# How a leak front smears in the sampling tube, and what changes it

**Question.** Nitrogen carrying a trace of tungsten hexafluoride enters a sampling tube as a sharp front. How do the smearing and the trip time of the interlock respond when the tube length, the flow, the bore or the pressure is changed, one at a time?

## Starting point and premises

The tube has length $L$ = 5 m and inner radius $a$ = 1 mm. The mean speed is $u$ = 1 m/s, which is a volume flow $Q=\pi a^2u$ of 3.14 cm³/s. The gas is at 298 K and 100 kPa. The diffusion coefficient of the trace in nitrogen is an assumed value, $D$ = 0.08 cm²/s, so the times below belong to this model.

Premises:

- The flow is laminar with the parabolic profile $2u(1-r^2/a^2)$ along the whole straight tube.
- Temperature, pressure and $u$ are uniform along the tube, and the trace doesn't alter the flow.
- The trace neither reacts nor sticks to the wall.
- At $t=0$ the front is a plane at $x=0$, with uniform concentration behind it and none ahead. The detector at $x=L$ reads the cross-section mean without delay of its own.

## The result

Gas near the axis runs ahead and gas near the wall lags. Diffusion across the tube exchanges molecules between the two. In a frame moving with $u$, split the concentration into its cross-section mean $C$ and a radial deviation $c_1$. The slowest axisymmetric deviation decays at the rate $k^2D/a^2$, where $k$ = 3.83 is the first positive root of $J_1$. For $L/u\gg a^2/D$ the deviation therefore follows the local gradient:

$$\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c_1}{\partial r}\right)=u\left(1-\frac{2r^2}{a^2}\right)\frac{\partial C}{\partial x}.$$

With no flux through the wall and zero mean, the solution is

$$c_1=\frac{u}{D}\frac{\partial C}{\partial x}\left(\frac{r^2}{4}-\frac{r^4}{8a^2}-\frac{a^2}{12}\right).$$

The mean of $u(1-2r^2/a^2)\,c_1$ over the cross-section is the flux $-\dfrac{u^2a^2}{48D}\dfrac{\partial C}{\partial x}$. Adding axial diffusion gives the Taylor–Aris coefficient

$$K=D\left[1+\frac{1}{48}\left(\frac{ua}{D}\right)^2\right].$$

In the laboratory frame the mean then obeys $\partial_tC+u\,\partial_xC=K\,\partial_x^2C$. For a front of unit height,

$$C(L,t)=\frac12\,\mathrm{erfc}\frac{L-ut}{\sqrt{4Kt}}.$$

For $K\ll uL$, replace $t$ under the root by $L/u$. The signal becomes a cumulative normal distribution in time, with mean $L/u$ and variance

$$\sigma^2=\frac{2KL}{u^3}.$$

Let $z$ = 1.28 be the point that a standard normal variable exceeds with probability 1/10. The 10 to 90 percent rise time is $2z\sigma$, that is 2.56 $\sigma$. Solving the erfc expression for both levels without the replacement gives $2z\sigma\sqrt{1+z^2K/(2uL)}$. The last root differs from 1 by less than 1/1000 in every case below.

An interlock set to 90 percent of the front height trips at $t_{90}\approx L/u+z\sigma$.

## Prediction by reasoning

Here $ua/D$ = 125, so the second term in $K$ is 326 times the first. Dropping the first term leaves

$$\sigma\approx\sqrt{\frac{a^2L}{24Du}}=\tau\sqrt{\frac{n}{24}},\qquad \tau=\frac{a^2}{D},\quad n=\frac{L/u}{\tau}.$$

This has the form of a random walk. A molecule keeps its place in the profile for a time of order $\tau$, and in that time it gains or loses a time of order $\tau$ on the mean flow. There are $n$ such steps, with random signs, so the scatter grows as $\tau\sqrt n$. For each change, ask what happens to $\tau$ and to $n$.

1. **Length doubled, same flow.** $\tau$ stays and $n$ doubles. The front is broader by $\sqrt2$, while the transit time doubles.
2. **Flow doubled, same tube.** $\tau$ stays and $n$ halves. The front is sharper in time, by $1/\sqrt2$.
3. **Radius doubled, same volume flow.** The speed falls to a quarter. Both $\tau$ and the transit time grow fourfold, so $n$ stays. The front is broader by 4.
4. **Pressure halved, same volume flow at tube pressure.** Chapman–Enskog theory for a dilute gas gives $D\propto1/p$ at fixed temperature and composition. So $\tau$ halves and $n$ doubles, and the front is sharper by $1/\sqrt2$. Faster diffusion reduces the smearing because it averages the speeds sooner.
5. **Pressure halved, same molar flow.** By the ideal gas law $u$ doubles, as does $D$. Both $\tau$ and the transit time halve, and $n$ stays. The front is sharper by 1/2.

Cases 4 and 5 show that "lower the pressure" is an incomplete instruction until the quantity held fixed is named.

## Check by calculation

The table uses the full $K$, including axial diffusion. The factor compares $\sigma$ with the starting point.

| Case | $L/u$ (s) | $\sigma$ (s) | Rise time (s) | $t_{90}$ (s) | Predicted factor | Calculated factor | $n$ |
|---|---|---|---|---|---|---|---|
| Start | 5 | 0.162 | 0.414 | 5.21 | 1 | 1 | 40 |
| 1. Length × 2 | 10 | 0.229 | 0.586 | 10.3 | $\sqrt2$ | 1.41 | 80 |
| 2. Flow × 2 | 2.50 | 0.114 | 0.293 | 2.65 | $1/\sqrt2$ | 0.706 | 20 |
| 3. Radius × 2, same $Q$ | 20 | 0.649 | 1.66 | 20.8 | 4 | 4.02 | 40 |
| 4. Pressure / 2, same $Q$ | 5 | 0.115 | 0.294 | 5.15 | $1/\sqrt2$ | 0.710 | 80 |
| 5. Pressure / 2, same molar flow | 2.50 | 0.0808 | 0.207 | 2.60 | 1/2 | 0.500 | 40 |

All signs agree, and each calculated factor lies within one percent of the predicted one. Every $n$ exceeds 10, in line with the premise $L/u\gg a^2/D$.

**Why case 2 sharpens although $K$ grows.** Doubling the flow multiplies $K$ by 3.99. The variance in time also contains $1/u^3$, which falls to 1/8, and this outweighs the growth of $K$.

**What the interlock gains or loses.** In case 3 the trip comes 15.6 s later. Of this delay, 15 s is transit and 0.625 s is smearing. A wider bore at the same volume flow thus delays the trip mainly through the larger volume to be swept.

## Where the sign of case 4 turns

At fixed $u$, $a$ and $L$,

$$\frac{\partial\sigma^2}{\partial D}=\frac{2L}{u^3}\left[1-\frac{1}{48}\left(\frac{ua}{D}\right)^2\right].$$

The derivative is negative for $ua/D>\sqrt{48}$ and positive below that value. Lowering the pressure at fixed volume flow therefore sharpens the front until $D=ua/\sqrt{48}$. With $D\propto1/p$ and the pressure still taken as uniform along the tube, the model reaches this point at 5.54 kPa. There $K=2D$, and $\sigma$ has its minimum of 0.0537 s. At still lower pressure axial diffusion takes over, and the front broadens again.

As the pressure falls, the full curve for $\sigma$ first follows the line without axial diffusion, then passes through its minimum where the two limiting lines cross, and finally rises along the line for axial diffusion alone. The curves show $\sigma$ against pressure at fixed volume flow, with $u$ = 1 m/s, $a$ = 1 mm and $L$ = 5 m, and with $D\propto1/p$ scaled from the assumed value at 100 kPa.

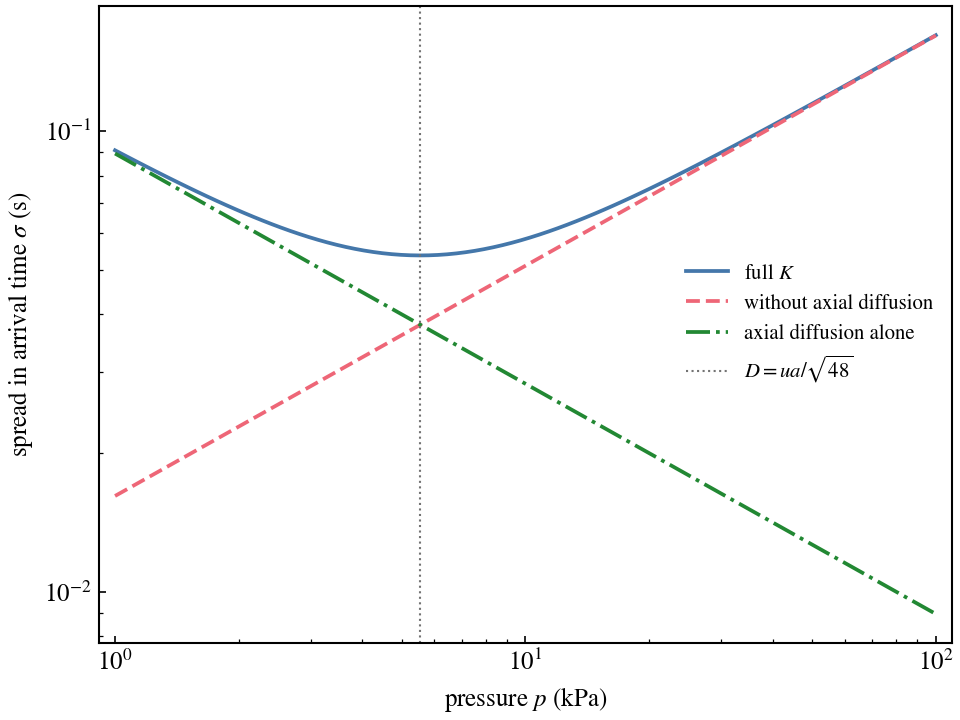

